Dear Marta,

For a shallow groove, the ploughing part of the friction on a round abrasive equals the slope of the particle surface at one point, the point that lies over the centroid of the contact footprint. With groove half-width $a$ and particle radius $R$, this gives
\begin{equation}
\mu=\frac{F}{W}=\frac{4a}{3\pi R},
\label{main}
\end{equation}
where $W$ is the normal load on the particle and $F$ is the ploughing drag. A model with a single flat facet is enough to obtain it. I first fix the premises, then solve the facet, and then compare it with the curved particle.

Take your ceria particle as a rigid sphere and the hydrated oxide as a layer that flows plastically at a pressure $p$ and does not spring back. Both are model bodies, and no measured property of either material enters. The particle moves steadily in the $+x$ direction. The height $z$ is counted upwards from the undisturbed surface, and the origin of $x$ and $y$ lies below the particle centre. No material piles up at the rim, so the sphere cuts the plane $z=0$ in a circle of radius $a$. The layer presses on the particle with the same pressure $p$ everywhere in the contact, at right angles to the particle surface. Shear traction along the interface is left out, because $\mu$ denotes the ploughing part.

These premises fix the footprint. Behind the section $x=0$ the layer has already been cut to the profile of that section. At the same $y$, the particle surface at $x<0$ lies higher than at $x=0$, so a gap opens there. Contact remains on the front half of the disk,
\begin{equation}
x>0,\qquad x^2+y^2<a^2,\qquad A=\frac{\pi a^2}{2},
\label{footprint}
\end{equation}
where $A$ is the area projected onto the horizontal plane. For a shallow groove I keep the lowest order of the sphere's height in $1/R$,
\begin{equation}
h(x,y)=\frac{x^2+y^2-a^2}{2R}.
\label{parabola}
\end{equation}
This is a paraboloid that meets the undisturbed surface on the circle of radius $a$. The full sphere returns below.

A surface element above the horizontal area $dx\,dy$ receives the force
\begin{equation}
d\mathbf{f}=p\left(-\frac{\partial h}{\partial x},\,-\frac{\partial h}{\partial y},\,1\right)dx\,dy .
\label{element}
\end{equation}
The vertical component carries the load. The $x$ component is negative at the front and opposes the motion; $F$ denotes its magnitude after integration.

\textbf{The one-facet model.} Replace the curved front by one plane facet above the same half-disk. Let it rise in the direction of motion at an angle $\beta$ to the horizontal, and let it be level in the $y$ direction. The footprint is prescribed, so the facet need not meet the undisturbed surface along the rim. Its slope is constant, and (\ref{element}) integrates at once:
\begin{equation}
W=pA,\qquad F=pA\tan\beta,\qquad \mu=\tan\beta .
\label{facet}
\end{equation}
The pressure and the area have cancelled. What remains is the choice of $\beta$. Make the facet parallel to the paraboloid at the point over the centroid of the half-disk. By symmetry the centroid has $\bar y=0$. Its distance ahead of the centre follows in polar coordinates, with $x=r\cos\varphi$:
\begin{equation}
\bar x=\frac{1}{A}\int_0^a\!\int_{-\pi/2}^{\pi/2} r^2\cos\varphi\,d\varphi\,dr
=\frac{2}{\pi a^2}\cdot\frac{2a^3}{3}=\frac{4a}{3\pi}.
\label{centroid}
\end{equation}
The slope of (\ref{parabola}) in the $x$ direction is $x/R$, hence
\begin{equation}
\tan\beta=\frac{\bar x}{R}=\frac{4a}{3\pi R},
\label{tilt}
\end{equation}
which is (\ref{main}).

The agreement with the paraboloid is exact, for a simple reason. Both slopes of the paraboloid, $x/R$ and $y/R$, are linear in the coordinates. The mean of a linear function over an area is its value at the centroid. Uniform pressure turns the mean slope into the drag ratio, so one facet with the centroid's slope receives the same total force as the whole curved front, in all three components.

\textbf{Numbers.} Your case has $a/R=$ 0.1. To attach forces to it, I assume a particle radius of 100 nm and a flow pressure of 1 GPa. Then:
\begin{itemize}
\item the groove half-width is 10 nm, and the depth $a^2/(2R)$ is 0.500 nm;
\item the centroid lies 4.24 nm ahead of the centre;
\item the facet is tilted by 2.43 degrees;
\item the load is 157 nN and the drag is 6.67 nN;
\item the ploughing coefficient is $\mu=$ 0.0424.
\end{itemize}
The two forces belong to the assumed radius and pressure. The coefficient needs neither of them separately, since (\ref{main}) contains the ratio $a/R$ alone.

The position of the tangent point matters. A facet parallel to the paraboloid at $x=a/2$, halfway to the leading edge, would have the slope $a/(2R)$, here 0.0500. That exceeds (\ref{main}) by the factor $3\pi/8=$ 1.18. The half-disk is widest at $x=0$ and narrows towards the front, which puts its centroid behind the halfway point.

\textbf{Two facets.} Now divide the front along the line $y=0$ and give each quarter-disk a facet parallel to the paraboloid over its own centroid. The centroids lie at $x=4a/(3\pi)$ and $y=\pm4a/(3\pi)$. Each facet carries half the load and half the drag. Each also receives a sideways force towards the centre line, of magnitude
\begin{equation}
F_y=p\,\frac{\pi a^2}{4}\,\frac{4a}{3\pi R}=\frac{p a^3}{3R},
\label{side}
\end{equation}
which is 3.33 nN with the assumed values. The two sideways forces cancel, and $\mu$ is unchanged. The single facet therefore loses no net force by being level from side to side.

\textbf{Comparison with the frontal-area argument.} The general statement can also be derived from projected areas. Seen along the direction of motion, the paraboloid fills a segment of area
\begin{equation}
A_f=\int_{-a}^{a}\frac{a^2-y^2}{2R}\,dy=\frac{2a^3}{3R}.
\label{front}
\end{equation}
If the mean normal and frontal flow pressures are called $p_n$ and $p_f$, then $W=p_nA$ and $F=p_fA_f$, so that
\begin{equation}
\mu=\frac{p_f}{p_n}\,\frac{A_f}{A}=\frac{p_f}{p_n}\,\frac{4a}{3\pi R}.
\label{areas}
\end{equation}
Equal pressures return (\ref{main}). The facet satisfies the same bookkeeping: its frontal projection is $A\tan\beta=2a^3/(3R)$, equal to the segment area (\ref{front}). The factor $1/2$ in $A=\pi a^2/2$ records that the front half carries the whole load.

\textbf{Comparison with the full sphere.} Write $s=a/R$, with $0<s\le1$. The frontal segment of the sphere has the area $R^2\left(\arcsin s-s\sqrt{1-s^2}\right)$, while the footprint is still the half-disk. The same uniform pressure gives
\begin{equation}
\mu_{\rm sph}=\frac{2}{\pi s^2}\left(\arcsin s-s\sqrt{1-s^2}\right)
=\frac{4s}{3\pi}\left(1+\frac{3s^2}{10}+O(s^4)\right).
\label{sphere}
\end{equation}
The facet thus reproduces the leading term, and the first relative correction is quadratic in $s$.

The curve for the full sphere starts out along the straight line of the facet and then bends upwards away from it. Both coefficients are plotted against $a/R$, the only parameter they contain. At your ratio of 0.1, marked by the vertical line, the two can hardly be told apart, while for deep grooves the facet clearly underestimates the ploughing friction.

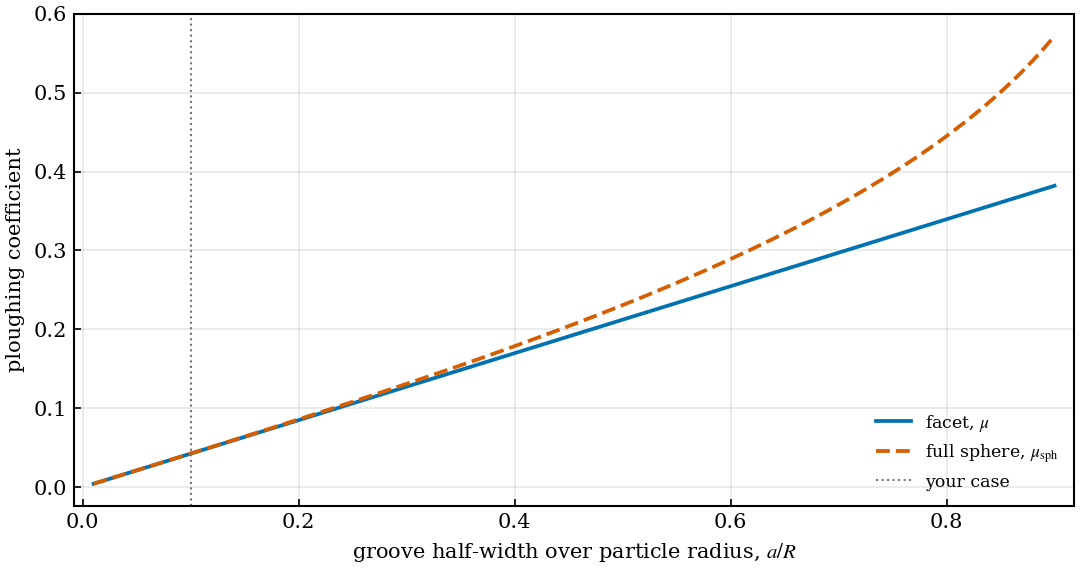

A bound holds without the series. With $r^2=x^2+y^2$, the slope of the sphere in the $x$ direction is $x/\sqrt{R^2-r^2}$. Inside the footprint, $0<r<a$, it is larger than $x/R$ and smaller than $x/\sqrt{R^2-a^2}$. Averaging over the half-disk gives, for $0<s<1$,
\begin{equation}
1<\frac{\mu_{\rm sph}}{\mu}<\frac{1}{\sqrt{1-s^2}} .
\label{bound}
\end{equation}
The table sets the facet against the sphere for your ratio and for two deeper grooves. The last two columns give the excess of the sphere over the facet and the upper bound on that excess from (\ref{bound}), both in percent of the facet value.
\begin{center}
\begin{tabular}{ccccc}
\hline
$a/R$ & facet $\mu$ & sphere $\mu_{\rm sph}$ & excess (\%) & bound (\%)\\
\hline
0.1 & 0.04244 & 0.04257 & 0.302 & 0.504\\
0.3 & 0.1273 & 0.1309 & 2.84 & 4.83\\
0.6 & 0.2546 & 0.2891 & 13.5 & 25\\
\hline
\end{tabular}
\end{center}

\textbf{Dependence on load.} If you set the load and not the groove width, eliminate $a$ with $W=p\pi a^2/2$:
\begin{equation}
\mu=\frac{4}{3\pi R}\sqrt{\frac{2W}{\pi p}} .
\label{load}
\end{equation}
At fixed $R$ and $p$, four times the load per particle doubles the ploughing coefficient and multiplies the drag by eight. At fixed $W$ and $p$, the groove width does not depend on $R$, and $\mu$ falls as $1/R$. These scalings carry over the premises of (\ref{main}), including the shallow groove.

\textbf{If the layer springs back.} The facet picture also shows what changes when the rear of the particle is supported. Suppose that the recovered layer follows the paraboloid back to $x=-qa$, with $0\le q\le1$, and presses there with the same $p$. Here $a$ is the half-width of the contact at $x=0$. The slope is still linear, so one facet still suffices, with the slope taken at the centroid of the enlarged footprint:
\begin{equation}
\mu_q=\frac{\displaystyle\int_{-qa}^{a}2x\sqrt{a^2-x^2}\,dx}{\displaystyle R\int_{-qa}^{a}2\sqrt{a^2-x^2}\,dx}
=\frac{2a}{3R}\,\frac{(1-q^2)^{3/2}}{\frac{\pi}{2}+\arcsin q+q\sqrt{1-q^2}} .
\label{recovery}
\end{equation}
At $q=0$ this is (\ref{main}). As $q$ grows, the numerator falls and the denominator rises, so $\mu_q$ decreases. At $q=1$ the footprint is the full disk, its centroid lies at the centre, the facet is level, and the ploughing drag vanishes. For your $a/R$ and an assumed $q=$ 0.2, the coefficient is 0.0319, which is 0.751 times the value without recovery. Within this model, rear support lowers the friction in two ways: it carries part of the load, and its pressure pushes the particle forward.

Yours,

Jonas